## Appendix A. Coulomb–Born dipole excitation of a linear molecular ion

### A.1 Premises and conventions

Atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$. The derivation rests on three premises.

1. The target is a rigid linear rotor in a $^1\Sigma$ state, with net charge $Z>0$ and its centre of mass fixed at the origin. Its states $|jm\rangle$ are spherical harmonics of the axis direction $\hat{\mathbf n}$, with energies $Bj(j+1)$.
2. The electron is nonrelativistic and does not exchange with the target electrons. At all distances it feels a point charge and a point dipole $D\hat{\mathbf n}$, referred to the centre of mass:
$$V=-\frac Zr+W,\qquad W=-D\,\frac{\hat{\mathbf n}\cdot\hat{\mathbf r}}{r^2}.$$
3. The Coulomb term is kept to all orders and $W$ to first order.

Primes label the final channel. In a transition $j\to j'$ with $j'\ne j$ the electron's wave number changes from $k$ to $k'$, with $\tfrac12k^2+Bj(j+1)=\tfrac12k'^2+Bj'(j'+1)$. We write
$$\omega=\tfrac12|k^2-k'^2|,\qquad \nu=Z/k,\qquad \nu'=Z/k'.$$

The regular Coulomb function of unit asymptotic amplitude is
$$F_l(\eta,\rho)=\frac{2^l e^{-\pi\eta/2}|\Gamma(l+1+i\eta)|}{(2l+1)!}\,\rho^{l+1}e^{\mp i\rho}\,{}_1F_1(l+1\mp i\eta;2l+2;\pm2i\rho).\tag{A1}$$
By Kummer's transformation both choices of sign give the same real function. The radial functions of the two channels are $u_l(r)=F_l(-\nu,kr)$ and $v_l(r)=F_l(-\nu',k'r)$. The Coulomb waves of unit amplitude, with outgoing ($+$) or incoming ($-$) scattered parts, are
$$\psi^{\pm}_{\mathbf k}=\frac{4\pi}{kr}\sum_{l\mu}i^l e^{\pm i\delta_l}\,u_l(r)\,Y_{l\mu}(\hat{\mathbf r})\,Y^*_{l\mu}(\hat{\mathbf k}),\qquad \delta_l=\arg\Gamma(l+1-i\nu).\tag{A2}$$

### A.2 Reduction to a sum over partial waves

The Coulomb term does not act on the rotor, so it contributes no inelastic amplitude by itself. To first order in $W$ the two-potential formula gives
$$f=-\frac1{2\pi}\langle\psi^-_{\mathbf k'};j'm'|W|\psi^+_{\mathbf k};jm\rangle=\frac D{2\pi}\,\langle j'm'|\hat{\mathbf n}|jm\rangle\cdot\mathbf G,\qquad \mathbf G=\Big\langle\psi^-_{\mathbf k'}\Big|\frac{\hat{\mathbf r}}{r^2}\Big|\psi^+_{\mathbf k}\Big\rangle,$$
and $d\sigma/d\Omega'=(k'/k)|f|^2$.

Since $\hat{\mathbf n}$ is a vector of odd parity, its matrix elements vanish unless $j'=j\pm1$. For these transitions, with $j_>$ the larger of $j$ and $j'$,
$$\sum_{mm'}\langle jm|n_a|j'm'\rangle\langle j'm'|n_b|jm\rangle=\frac{j_>}{3}\,\delta_{ab}.\tag{A3}$$
Indeed, the left side is a rotationally invariant tensor and hence a multiple of $\delta_{ab}$. For $j'=j+1$ its $zz$ component is
$$\sum_{m=-j}^{j}\frac{(j+1)^2-m^2}{(2j+1)(2j+3)}=\frac{j+1}3,$$
and this component is symmetric in $j$ and $j'$. Averaging over $m$ and summing over $m'$ therefore gives
$$\sigma_{j\to j'}=\frac{k'}{k}\,\frac{D^2}{12\pi^2}\,\frac{j_>}{2j+1}\int|\mathbf G|^2\,d\Omega'.$$

The remaining integral is independent of the direction of $\mathbf k$, so it may be averaged over that direction. On inserting (A2), the orthonormality of the harmonics of $\hat{\mathbf k}$ and $\hat{\mathbf k}'$ removes the cross terms and the phases, and leaves the factor $(4\pi)^3/(kk')^2$. The trace of (A3), applied to the electron's orbital states, gives the weight $l$ to each of the pairs $l\to l-1$ and $l-1\to l$. With the radial integrals
$$P_l=\int_0^\infty\frac{u_lv_{l-1}}{r^2}\,dr,\qquad Q_l=\int_0^\infty\frac{u_{l-1}v_l}{r^2}\,dr,$$
the result is
$$\int|\mathbf G|^2d\Omega'=\frac{32\pi^3}{kk'}\,L,\qquad L(k,k')\equiv\frac2{kk'}\sum_{l=1}^\infty l\,(P_l^2+Q_l^2).\tag{A4}$$
The cross section becomes
$$\sigma_{j\to j'}=\frac{8\pi}{3}\,\frac{D^2}{k^2}\,\frac{j_>}{2j+1}\,L(k,k').\tag{A5}$$
Interchanging $k$ and $k'$ interchanges $P_l$ and $Q_l$, so $L$ is symmetric. In evaluating it we take $k>k'$, that is $\nu<\nu'$.

### A.3 Summation of the series

For $l\ge1$ put $w_l=l/r-Z/l$ and $\kappa_l=(k^2+Z^2/l^2)^{1/2}$. The ladder relations of the Coulomb functions read
$$(w_l+\partial_r)\,u_l=\kappa_lu_{l-1},\qquad (w_l-\partial_r)\,u_{l-1}=\kappa_lu_l,\tag{A6}$$
and the same relations hold for $v_l$ with $\kappa'_l=(k'^2+Z^2/l^2)^{1/2}$. In the derivative of the product $u_lv_{l-1}$ the terms in $w_l$ cancel:
$$\partial_r(u_lv_{l-1})=\kappa_lu_{l-1}v_{l-1}-\kappa'_lu_lv_l.$$
We divide by $r$ and integrate by parts. The boundary terms vanish, because $u_lv_{l-1}$ is bounded at infinity and goes as $r^{2l+1}$ at the origin. Treating $u_{l-1}v_l$ in the same way, we obtain
$$P_l=\kappa_lM_{l-1}-\kappa'_lM_l,\qquad Q_l=\kappa'_lM_{l-1}-\kappa_lM_l,\qquad M_l\equiv\int_0^\infty\frac{u_lv_l}{r}\,dr.\tag{A7}$$
The integrals $M_l$ converge for $k\ne k'$, since their integrands oscillate about zero with an amplitude that falls as $1/r$.

A second relation follows from writing $\partial_r(u_lv_l)$ with the lowering and with the raising form of (A6):
$$(2w_l+\partial_r)(u_lv_l)=\kappa'_lu_lv_{l-1}+\kappa_lu_{l-1}v_l,$$
$$(2w_{l+1}-\partial_r)(u_lv_l)=\kappa_{l+1}u_{l+1}v_l+\kappa'_{l+1}u_lv_{l+1}.$$
We divide both by $r^2$ and integrate. With $N_s=\int_0^\infty u_lv_l\,r^{-s}dr$, integration by parts gives $\int_0^\infty r^{-2}\partial_r(u_lv_l)\,dr=2N_3$ for $l\ge1$, so that
$$2(l+1)N_3-\frac{2Z}{l}N_2=\kappa'_lP_l+\kappa_lQ_l,$$
$$2lN_3-\frac{2Z}{l+1}N_2=\kappa_{l+1}P_{l+1}+\kappa'_{l+1}Q_{l+1}.$$
Multiplied by $l$ and by $l+1$ respectively, the two left sides are equal. Hence
$$l\,(\kappa'_lP_l+\kappa_lQ_l)=(l+1)(\kappa_{l+1}P_{l+1}+\kappa'_{l+1}Q_{l+1}).\tag{A8}$$

Now define $U_l=l\,M_{l-1}(\kappa_lP_l+\kappa'_lQ_l)$. Replacing one factor of each square by (A7), and then using (A8), gives
$$l\,(P_l^2+Q_l^2)=l\,M_{l-1}(\kappa_lP_l+\kappa'_lQ_l)-l\,M_l(\kappa'_lP_l+\kappa_lQ_l)=U_l-U_{l+1}.$$
The series (A4) telescopes. Section A.4 shows that $U_l\to0$ as $l\to\infty$, so the sum is $U_1$, and by (A7)
$$L=\frac{2M_0}{kk'}\Big[(k^2+k'^2+2Z^2)\,M_0-2\kappa_1\kappa'_1M_1\Big].\tag{A9}$$

### A.4 The radial integrals in closed form

We use the standard Laplace transform of a product of two Kummer functions,
$$\int_0^\infty e^{-\lambda r}r^{c-1}\,{}_1F_1(a;c;pr)\,{}_1F_1(a';c;p'r)\,dr=\frac{\Gamma(c)\,\lambda^{a+a'-c}}{(\lambda-p)^a(\lambda-p')^{a'}}\;{}_2F_1\!\Big(a,a';c;\frac{pp'}{(\lambda-p)(\lambda-p')}\Big).$$
For imaginary $p$ and $p'$ it holds at large $\operatorname{Re}\lambda$ and continues analytically to $\operatorname{Re}\lambda>0$. With the upper signs in (A1), $M_l$ has this form with
$$a=l+1+i\nu,\quad a'=l+1+i\nu',\quad c=2l+2,\quad p=2ik,\quad p'=2ik',$$
and $\lambda=\epsilon+i(k+k')$, $\epsilon\to0^+$.

In this limit $\lambda$, $\lambda-p$ and $\lambda-p'$ have the phases $\pi/2$, $-\pi/2$ and $\pi/2$, which together produce the factor $e^{-\pi\nu}$. The argument of ${}_2F_1$ tends to $-y$ along the negative real axis, where
$$y=\frac{4kk'}{(k-k')^2},\qquad 1+y=\Big(\frac{k+k'}{k-k'}\Big)^2.$$
Collecting the normalisation factors of (A1) gives
$$M_l=\frac{e^{\pi(\nu'-\nu)/2}\,|\Gamma(l+1+i\nu)\Gamma(l+1+i\nu')|}{4\,(2l+1)!}\;y^{l+1}H_l,\tag{A10}$$
$$H_l=(1+y)^{i(\nu+\nu')/2}\,{}_2F_1(l+1+i\nu,\,l+1+i\nu';\,2l+2;\,-y).$$
The quantity $H_l$ is real because $M_l$ is.

To bound $M_l$ we use Euler's integral for the hypergeometric function in $H_l$,
$${}_2F_1=\frac{(2l+1)!}{|\Gamma(l+1+i\nu)|^2}\int_0^1\frac{t^{\,l+i\nu}(1-t)^{l-i\nu}}{(1+yt)^{l+1+i\nu'}}\,dt.$$
On the interval of integration $yt(1-t)/(1+yt)\le k'/k$, because
$$\frac{k'}k-\frac{yt(1-t)}{1+yt}=\frac{y}{1+yt}\Big(t-\frac{k-k'}{2k}\Big)^2.$$
Also $|\Gamma(l+1+i\nu')|\le|\Gamma(l+1+i\nu)|$ for $\nu'>\nu$. Taking moduli under the integral therefore yields
$$|M_l|\le\tfrac14\,e^{\pi(\nu'-\nu)/2}\,(k'/k)^l\,\ln(1+y).\tag{A11}$$
The $M_l$ fall geometrically while $\kappa_l$ and $\kappa'_l$ stay bounded. Thus $U_l\to0$, which completes the proof of (A9).

We insert (A10) into (A9), using $|\Gamma(1+i\nu)|^2=\pi\nu/\sinh\pi\nu$, $\kappa_1=k(1+\nu^2)^{1/2}$ and $k/k'+k'/k=2+4/y$:
$$L=\frac{\pi^2\nu\nu'\,y^2H_0}{(e^{2\pi\nu}-1)(1-e^{-2\pi\nu'})}\Big[\Big(1+\nu\nu'+\frac2y\Big)H_0-\frac y6(1+\nu^2)(1+\nu'^2)\,H_1\Big].\tag{A12}$$

For $Z\to0$, Euler's integral gives $M_0=\tfrac14\ln(1+y)$ and $M_1=(1+2/y)M_0-\tfrac12$. The bracket in (A9) then equals $kk'$, and $L$ reduces to
$$L_{\rm B}=\ln\frac{k+k'}{|k-k'|}.\tag{A13}$$
With this logarithm, (A5) is the plane-wave Born formula for a neutral dipole.

### A.5 Identification with the Gaunt factor

The free–free Gaunt factor $g_{\rm ff}$ is defined through the electric-dipole cross section for emitting a photon of energy $\omega$ while the electron slows from $k$ to $k'$ in the field $-Z/r$:
$$\frac{d\sigma_{\rm rad}}{d\omega}=\frac{16\pi\alpha^3Z^2}{3\sqrt3\,\omega k^2}\;g_{\rm ff}(k,k').\tag{A14}$$
Here $\alpha$ is the fine-structure constant, and the prefactor is Kramers' cross section. The same $g_{\rm ff}$ is assigned to the reverse transition.

The spontaneous emission rate is $\tfrac43\alpha^3\omega^3|\mathbf r_{fi}|^2$, with $\mathbf r_{fi}=\langle\psi^-_{\mathbf k'}|\mathbf r|\psi^+_{\mathbf k}\rangle$. The Coulomb Hamiltonian $\mathcal H=-\tfrac12\nabla^2-Z/r$ satisfies
$$[\mathcal H,[\mathcal H,\mathbf r]]=\nabla(-Z/r)=Z\,\hat{\mathbf r}/r^2,$$
so that $\omega^2\mathbf r_{fi}=Z\mathbf G$. Radiation and rotational excitation are thus governed by the same matrix element. We multiply the rate by the number of final states, $k'\,d\omega\,d\Omega'/(2\pi)^3$, divide by the incident flux $k$ and use (A4):
$$\frac{d\sigma_{\rm rad}}{d\omega}=\frac{4\alpha^3Z^2}{3\omega}\,\frac{k'}{(2\pi)^3k}\int|\mathbf G|^2d\Omega'=\frac{16\alpha^3Z^2}{3\,\omega k^2}\,L.$$
Comparison with (A14) shows that $L=(\pi/\sqrt3)\,g_{\rm ff}$. Under premises 1–3, the cross section for $j'=j\pm1$ is therefore
$$\boxed{\;\sigma_{j\to j'}=\frac{8\pi}{3}\,\frac{D^2}{k^2}\,\frac{j_>}{2j+1}\,\frac{\pi}{\sqrt3}\,g_{\rm ff}(k,k')\;}\tag{A15}$$
with $g_{\rm ff}=\sqrt3L/\pi$ given by (A12), in which $k$ stands for the larger wave number.

### A.6 Threshold behaviour and rate coefficients

At the excitation threshold $k'\to0$ and $k\to\sqrt{2\omega}$. Then $\nu'\to\infty$, $y\to0$ and $\nu'y\to4\nu$, and the hypergeometric function becomes confluent:
$$H_l\to e^{2i\nu}\,{}_1F_1(l+1+i\nu;2l+2;-4i\nu).$$
Stirling's formula gives $e^{\pi\nu'/2}|\Gamma(l+1+i\nu')|\simeq\sqrt{2\pi}\,\nu'^{\,l+1/2}$. Comparing (A10) with the lower signs in (A1), we find
$$M_l\simeq\Big(\frac{\pi k'}{2Z}\Big)^{1/2}F_l(\nu,2\nu).$$
The factor $k'$ from the product of two such integrals cancels the $1/k'$ in (A9). Since $\kappa'_1\to Z$,
$$L\to\frac\pi\nu\,F_0\Big[(1+2\nu^2)F_0-2\nu\sqrt{1+\nu^2}\,F_1\Big],$$
with both functions taken at $\eta=\nu$, $\rho=2\nu$. By the ladder relation $\partial_\rho F_0=(1/\rho+\eta)F_0-\sqrt{1+\eta^2}\,F_1$, the bracket equals $2\nu\,\partial_\rho F_0$. The threshold value is
$$L_0=2\pi\,\big[F_0\,\partial_\rho F_0\big]_{\eta=\nu_0,\ \rho=2\nu_0},\qquad \nu_0=\frac{Z}{\sqrt{2\omega}}.\tag{A16}$$

The function $F_0(\nu_0,\rho)$ starts from zero with positive slope and obeys $\partial_\rho^2F_0=(2\nu_0/\rho-1)F_0$. It is therefore positive and increasing up to $\rho=2\nu_0$, and $L_0>0$. The excitation cross section of the ion thus starts at the finite, nonzero value
$$\sigma^{\rm th}_{j-1\to j}=\frac{4\pi D^2}{3\omega}\,\frac{j}{2j-1}\,L_0,\qquad \omega=2Bj,\tag{A17}$$
whereas $L_{\rm B}\simeq2k'/k$ vanishes at threshold.

For de-excitation $j\to j-1$ at incident energy $E$, write $L(E)$ for $L$ at the wave numbers $\sqrt{2(E+\omega)}$ and $\sqrt{2E}$. For Maxwellian electrons with $\theta=k_BT$ and $x=E/\theta$, the rate coefficient is $q=(8\theta/\pi)^{1/2}\int_0^\infty\sigma\,xe^{-x}dx$. Inserting (A5) with the incident $k^2=2\theta x$ gives
$$q_{j\to j-1}=\frac83\Big(\frac{2\pi}{\theta}\Big)^{1/2}D^2\,\frac{j}{2j+1}\,\bar L(\theta),\qquad \bar L=\int_0^\infty L(\theta x)\,e^{-x}dx.\tag{A18}$$
The symmetry of $L$, with a shift of the integration variable by $\omega/\theta$, gives the reverse rate:
$$q_{j-1\to j}=\frac{2j+1}{2j-1}\,e^{-\omega/\theta}\,q_{j\to j-1}.\tag{A19}$$

The function $L(E)$ is continuous and tends to $L_0$ as $E\to0$. By (A9) and (A11) it grows no faster than $\ln^2E$ at large $E$. Dominated convergence then gives $\bar L\to L_0$ as $\theta\to0$, so that
$$q_{j\to j-1}\simeq\frac83\Big(\frac{2\pi}{k_BT}\Big)^{1/2}D^2\,\frac{j}{2j+1}\,L_0\;\propto\;T^{-1/2}\qquad(T\to0).\tag{A20}$$
At finite temperature this law is multiplied by $\bar L/L_0$.

### A.7 Numerical illustration: a model of NO⁺ in the ionosphere

We represent NO⁺ by a model rotor with $Z=1$, an assumed rotational constant of 2 cm⁻¹ and an assumed dipole moment of 0.4 debye. The results below are those of this model. The ionospheric electrons are taken to be Maxwellian at $T$ = 1000 K, and the transition is that between $j=10$ and $j=9$.

The level spacing is $\omega$ = 4.96 meV, so that $\nu_0$ = 52.4. Equation (A16) gives $L_0$ = 1.84, or a threshold Gaunt factor of 1.01. By (A17), the cross section for $9\to10$ starts at 1.54 × 10⁻¹⁴ cm². For the de-excitation $10\to9$, equations (A12), (A13) and (A15) give the following values.

| $E$ (meV) | $L_{\rm B}$ | $L$ | $g_{\rm ff}$ | $\sigma_{10\to9}$ (cm²) |
|---|---|---|---|---|
| 1 | 0.870 | 1.84 | 1.02 | 6.94 × 10⁻¹⁴ |
| 10 | 2.30 | 1.92 | 1.06 | 7.24 × 10⁻¹⁵ |
| 100 | 4.41 | 2.58 | 1.42 | 9.71 × 10⁻¹⁶ |

The Coulomb–Born factor $L$ exceeds the plane-wave logarithm at the lowest of these energies and lies below it at the highest.

Keeping the Coulomb term to all orders replaces the logarithm (A13) by the factor (A12), and the figure shows both against the incident energy $E$ for the de-excitation $10\to9$, with $Z=1$ and $\omega$ = 4.96 meV. As $E\to0$, $L_{\rm B}$ vanishes, whereas $L$ levels off at the threshold value $L_0$ = 1.84 of (A16). The curves cross near $E=\omega$, and at the higher energies shown the plane-wave formula gives the larger cross section.

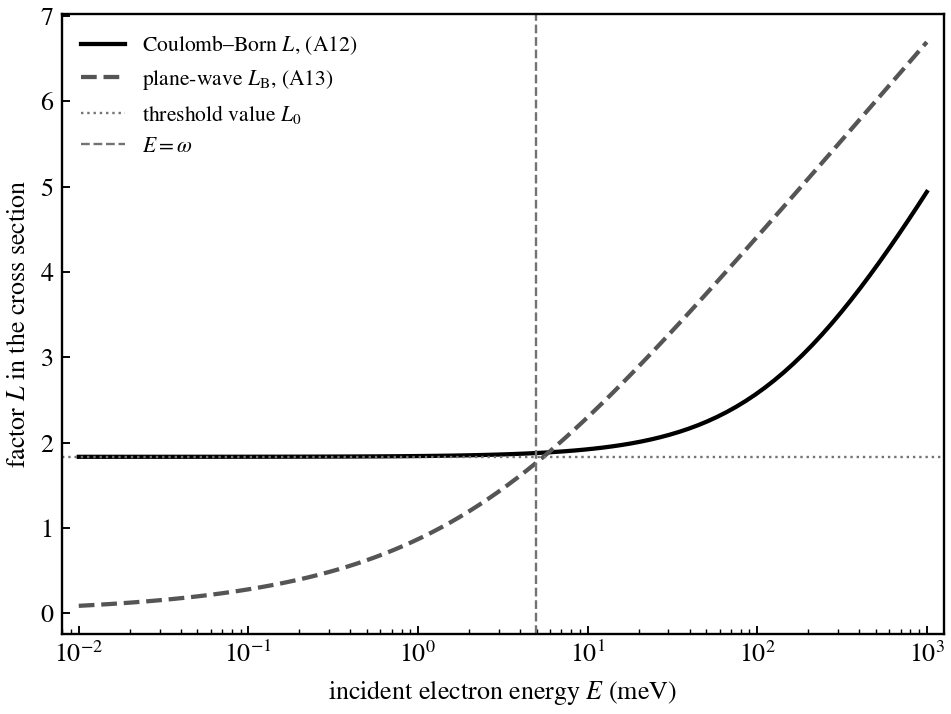

At 1000 K, numerical integration in (A18) gives $\bar L$ = 2.42. The de-excitation rate coefficient is $q_{10\to9}$ = 2.08 × 10⁻⁸ cm³ s⁻¹, and (A19) gives $q_{9\to10}$ = 2.17 × 10⁻⁸ cm³ s⁻¹. The limiting law (A20), evaluated at the same temperature, gives 1.58 × 10⁻⁸ cm³ s⁻¹ for de-excitation, so the energy dependence of the Gaunt factor raises the model's rate above the $T^{-1/2}$ law by the factor $\bar L/L_0$ = 1.32.